\section{The balance that sets the stress}

A tin film on copper is squeezed when an intermetallic compound grows inside it, and creep relieves the squeeze. If the tin consumption is parabolic in time and the creep rate is a power $n$ of the stress, the late-time compressive stress is
\begin{equation}
\sigma(t)\simeq\left[\frac{\beta k}{6hA\sqrt{t}}\right]^{1/n}\propto t^{-1/(2n)} .
\label{eq:result}
\end{equation}
The derivation below starts from a strain balance, proves that every solution approaches this law, and then solves the case $n=1$ in closed form.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The film has initial thickness $h$ and is bonded to a thick, rigid copper substrate at constant temperature. Its total in-plane strain is therefore zero. Its top surface is free.
\item Up to time $t$, the intermetallic has consumed a volume of tin equal to a layer of thickness $k\sqrt{t}$, with $k\sqrt{t}\ll h$.
\item Each unit volume of consumed tin is replaced by a volume $1+\beta$ of intermetallic, where $\beta>0$. The added volume comes with the copper that enters the film.
\item The intermetallic forms as fine particles spread evenly through the film along its grain boundaries. The film is treated as one homogeneous, isotropic solid with constant properties.
\item The stress is equal in both in-plane directions. The symbol $\sigma$ denotes its magnitude and is positive in compression. The film starts at $\sigma(0)=0$.
\item The in-plane creep shortening $\varepsilon_c$ grows at the rate $\dot\varepsilon_c=A\sigma^n$, with $A>0$ and $n\ge 1$.
\end{enumerate}

Premise 4 carries weight. Suppose instead that the intermetallic were a flat, uniform layer at the interface. The total in-plane strain would still be zero at every depth, so the tin above the layer, which does not swell, would receive no in-plane stress from it. Swelling spread through the film is what loads the film as a whole.

\section{From consumed tin to swelling strain}

The consumed fraction of the film volume is $\varphi=k\sqrt{t}/h$. By premises 3 and 4, a piece of film released from the substrate would change its volume by the factor $1+\beta\varphi$. Isotropic swelling shares this change equally among three directions, so each length changes by the factor $(1+\beta\varphi)^{1/3}$. To first order in $\varphi$ the linear swelling strain is
\begin{equation}
\varepsilon_s=\frac{\beta\varphi}{3}=\frac{\beta k\sqrt{t}}{3h}.
\label{eq:swelling}
\end{equation}
Differentiation gives the rate at which the film tries to expand in its plane:
\begin{equation}
\dot\varepsilon_s=\frac{\beta k}{6h\sqrt{t}}=\frac{g}{\sqrt{t}},
\qquad g=\frac{\beta k}{6h}.
\label{eq:source}
\end{equation}
The factor 6 is the product of the 3 from the three directions and the 2 from differentiating the square root. In terms of $g$, the accumulated strain is $\varepsilon_s=2g\sqrt{t}$.

\section{Elastic strain and creep}

For Young's modulus $E$ and Poisson's ratio $\nu$, Hooke's law under equal in-plane stresses and a free surface gives an elastic shortening
\begin{equation}
\varepsilon_e=\frac{(1-\nu)\sigma}{E}=\frac{\sigma}{M},
\qquad M=\frac{E}{1-\nu},
\end{equation}
where $M$ is the biaxial modulus.

The coefficient $A$ refers to the same biaxial state. It can be obtained from a uniaxial creep law $\dot\varepsilon=B\sigma^n$ if creep conserves volume and follows the von Mises flow rule
\begin{equation}
\dot\varepsilon_{ij}=\tfrac{3}{2}B\,\sigma_{\mathrm{eq}}^{\,n-1}s_{ij},
\end{equation}
with $s_{ij}$ the deviatoric stress, here with tension positive. The film stress has the diagonal components $(-\sigma,-\sigma,0)$ and the mean $-2\sigma/3$. Its deviator is $(-\sigma/3,-\sigma/3,2\sigma/3)$, and the equivalent stress is
\begin{equation}
\sigma_{\mathrm{eq}}=\sqrt{\tfrac{3}{2}\left(\tfrac19+\tfrac19+\tfrac49\right)}\;\sigma=\sigma .
\end{equation}
The in-plane creep rate is then $-B\sigma^n/2$, a shortening, so that $A=B/2$. A uniaxial coefficient has to be halved before it enters Eq.~\eqref{eq:result}.

The bonded film cannot change its in-plane length. Swelling must be cancelled by elastic shortening plus creep shortening:
\begin{equation}
\varepsilon_s=\frac{\sigma}{M}+\varepsilon_c .
\label{eq:budget}
\end{equation}
Differentiating and inserting Eq.~\eqref{eq:source} and premise 6 gives the equation of motion for the stress,
\begin{equation}
\frac{1}{M}\frac{d\sigma}{dt}=\frac{g}{\sqrt{t}}-A\sigma^n .
\label{eq:ode}
\end{equation}

\section{The stress rises once and then falls}

Let $s(t)$ be the stress at which creep keeps pace with swelling, so that the right side of Eq.~\eqref{eq:ode} vanishes:
\begin{equation}
As^n=\frac{g}{\sqrt{t}},\qquad
s(t)=\left(\frac{g}{A\sqrt{t}}\right)^{1/n}.
\label{eq:s}
\end{equation}
This is the right side of Eq.~\eqref{eq:result}. It remains to show that $\sigma$ approaches it.

At the start $\sigma=0$ while $s$ is unbounded, so $\sigma<s$ and the stress rises. It cannot stay below $s$ forever, because it would keep rising while $s$ falls to zero. The two curves therefore meet. At the meeting point $d\sigma/dt=0$ but $ds/dt<0$, so $\sigma$ passes from below $s$ to above it. Every meeting has this direction, so there can be no second one. Afterwards $\sigma>s$, and Eq.~\eqref{eq:ode} makes the stress fall.

The stress thus has a single maximum, which lies on the curve $s(t)$. Past the maximum, the actual stress is larger than $s(t)$.

\section{Proof of the late-time law}

Measure the stress in units of $s$ by writing $\sigma=ys$. Equation~\eqref{eq:s} gives
\begin{equation}
\frac{t}{s}\frac{ds}{dt}=-\frac{1}{2n}.
\end{equation}
Multiply Eq.~\eqref{eq:ode} by $Mt/s$ and replace $g/\sqrt{t}$ by $As^n$. The result is
\begin{equation}
\frac{dy}{d\ln t}=\Lambda\,(1-y^n)+\frac{y}{2n},
\qquad \Lambda=MAs^{n-1}t .
\label{eq:y}
\end{equation}
Since $s\propto t^{-1/(2n)}$, the coefficient $\Lambda$ grows without bound:
\begin{equation}
\Lambda\propto t^{\,1-(n-1)/(2n)}=t^{\,(n+1)/(2n)} .
\end{equation}

After the maximum $y>1$, and for $n\ge1$ this implies $y^n-1\ge y-1$. Equation~\eqref{eq:y} then yields the bound
\begin{equation}
\frac{dy}{d\ln t}\le-\left(\Lambda-\frac{1}{2n}\right)(y-1)+\frac{1}{2n}.
\end{equation}
Choose any $\delta>0$ and wait until $(\Lambda-\frac{1}{2n})\,\delta>\frac1n$. From then on, as long as $y-1\ge\delta$, the right side is below $-1/(2n)$. So $y$ drops to $1+\delta$ within a finite span of $\ln t$ and cannot climb above it again. Because $\delta$ is arbitrary, $y\to1$. This proves Eq.~\eqref{eq:result}.

\subsection*{How late is late?}

The same equation gives the leading deviation from the law. Set $z=\Lambda(y-1)$ and $q=(y^n-1)/(y-1)$, which tends to $n$ as $y\to1$. With $d\Lambda/d\ln t=\frac{n+1}{2n}\Lambda$, Eq.~\eqref{eq:y} becomes
\begin{equation}
\frac{dz}{d\ln t}=\Lambda\left(\frac{y}{2n}-qz\right)+\frac{n+1}{2n}\,z .
\end{equation}
The growing factor $\Lambda$ drives the bracket to zero by the argument just used for $y$. Hence $z\to1/(2n^2)$, and
\begin{equation}
\sigma\simeq s\left(1+\frac{1}{2n^2\Lambda}\right).
\label{eq:correction}
\end{equation}

The quantity $\Lambda$ has a direct meaning. Let $f$ be the share of the swelling strain that would be stored elastically at the stress $s$. Using $g\sqrt{t}=As^nt$,
\begin{equation}
f=\frac{s/M}{\varepsilon_s}=\frac{s}{2Mg\sqrt{t}}=\frac{1}{2\Lambda}.
\label{eq:f}
\end{equation}
The relative excess of $\sigma$ over the late-time law is therefore $f/n^2$ to leading order. The law applies when creep has absorbed nearly all of the swelling, that is, when $f\ll1$.

\subsection*{Reading the law}

The modulus $M$ has dropped out of Eq.~\eqref{eq:result}. At late times the stress is the value needed to make creep run at the swelling rate. Since $s\propto t^{-1/(2n)}$, halving the stress requires the age of the film to grow by the factor $2^{2n}$. At fixed $k$, $\beta$ and $A$, doubling the film thickness lowers the stress at a given age by the factor $2^{1/n}$.

\section{Diffusional creep: the case \texorpdfstring{$n=1$}{n=1}}

For fine-grained tin with diffusional creep, take $n=1$. Equation~\eqref{eq:ode} is then linear, with the relaxation time $\tau=1/(MA)$:
\begin{equation}
\frac{d\sigma}{dt}+\frac{\sigma}{\tau}=\frac{Mg}{\sqrt{t}} .
\end{equation}
Multiplying by $e^{t/\tau}$ makes the left side a total derivative. Integration from $\sigma(0)=0$ gives
\begin{equation}
\sigma(t)=Mg\int_0^t\frac{e^{-(t-u)/\tau}}{\sqrt{u}}\,du .
\end{equation}
The substitution $u=\tau v^2$ removes the singularity at the lower limit:
\begin{equation}
\sigma(t)=2Mg\sqrt{\tau}\,F(x),\qquad
F(x)=e^{-x^2}\int_0^x e^{v^2}dv,\qquad x=\sqrt{t/\tau}.
\label{eq:dawson}
\end{equation}
Here $F$ is Dawson's integral. For $n=1$ the balance stress is $s=g/(A\sqrt{t})=Mg\sqrt{\tau}/x$, so that
\begin{equation}
\frac{\sigma}{s}=2xF(x)\simeq1+\frac{1}{2x^2}=1+\frac{\tau}{2t}.
\label{eq:ratio}
\end{equation}
The last form follows from Eq.~\eqref{eq:correction}, because $\Lambda=t/\tau$ when $n=1$.

Differentiating the definition of $F$ gives $F'=1-2xF$. The maximum therefore satisfies $2xF=1$, in agreement with the earlier finding that it lies on the curve $s(t)$. The root is $x_p=$ 0.924, so the stress peaks at $t_p=x_p^2\tau$, which is 0.854 times $\tau$.

The linear equation also shows why the decay is slow. If growth stopped at a time $t_0$, the source term would vanish and the stress would follow $\sigma(t_0)\,e^{-(t-t_0)/\tau}$. Continued growth replaces this exponential by the power law $t^{-1/2}$.

\section{Numerical illustration}

Consider a model film of fine-grained tin on copper, with thickness $h=$ 5000 nm and $n=1$. The following parameters are assumed:
\begin{itemize}
\item tin consumption equivalent to 100 nm in the first 10⁶ s, which fixes $k$;
\item swelling $\beta=$ 0.4;
\item biaxial modulus $M=$ 70 GPa;
\item biaxial creep coefficient $A=$ 10⁻¹⁰ MPa$^{-1}$\,s$^{-1}$.
\end{itemize}
The results belong to this model film.

\paragraph{Step 1: time scale.} The relaxation time $\tau=1/(MA)$ is 1.43 × 10⁵ s. The stress peaks at $t_p=$ 1.22 × 10⁵ s with a value of 38.2 MPa.

\paragraph{Step 2: late-time stress.} Take the age $t_1=$ 4 × 10⁶ s. Equation~\eqref{eq:source} gives a swelling rate of 6.67 × 10⁻¹⁰ s$^{-1}$. Dividing by $A$ yields
\begin{equation}
s(t_1)=\frac{\beta k}{6hA\sqrt{t_1}},
\end{equation}
which is 6.67 MPa.

\paragraph{Step 3: comparison with the full solution.} The table sets the late-time law beside Eq.~\eqref{eq:dawson} at $t_1$ and at $t_2=4t_1$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & age $t_1$ & age $t_2$\\
\hline
Age (s) & 4 × 10⁶ & 1.6 × 10⁷\\
Consumed tin, $k\sqrt{t}$ (nm) & 200 & 400\\
Late-time law, $s$ (MPa) & 6.67 & 3.33\\
Full solution, $\sigma$ (MPa) & 6.79 & 3.35\\
\hline
\end{tabular}
\end{center}

At both ages the consumed tin is less than a tenth of the film thickness, in line with premise 2. At $t_1$ the full stress exceeds the late-time law by 1.9 percent. The elastic share from Eq.~\eqref{eq:f} is $f=$ 1.8 percent, which is the leading estimate of this excess for $n=1$.

The full solution $\sigma(t)$ is compared with the late-time law $s(t)$ over the age of the model film, with $n=1$, $h=$ 5000 nm, $\beta=$ 0.4, $M=$ 70 GPa, and $A$ and $k$ also fixed at the values assumed above. Before $t_p$ the law lies far above the actual stress. The two curves cross at the stress maximum, and afterwards the full solution approaches the law from above.

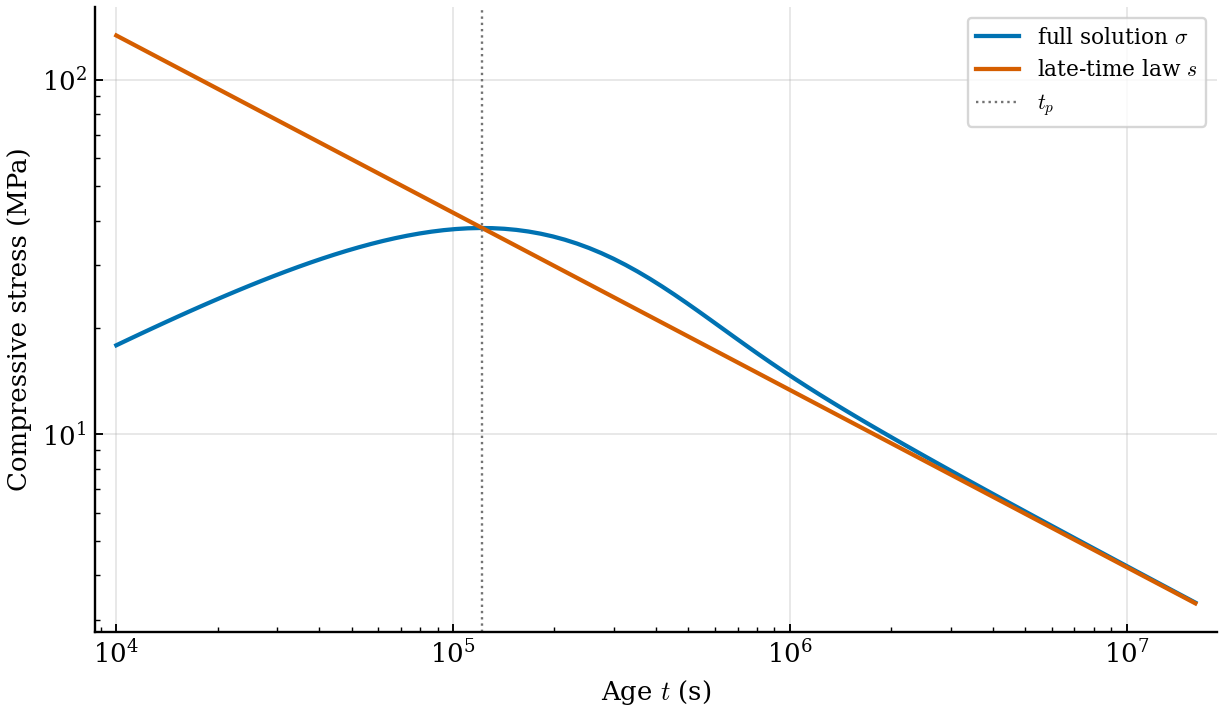

\paragraph{Step 4: the price of continued growth.} By the late-time law, the stress halves between $t_1$ and $t_2$, an interval of 1.20 × 10⁷ s. If intermetallic growth stopped at $t_1$, the stress would halve in $\tau\ln2=$ 9.90 × 10⁴ s. For this model film, continued growth lengthens the halving time by a factor of 121.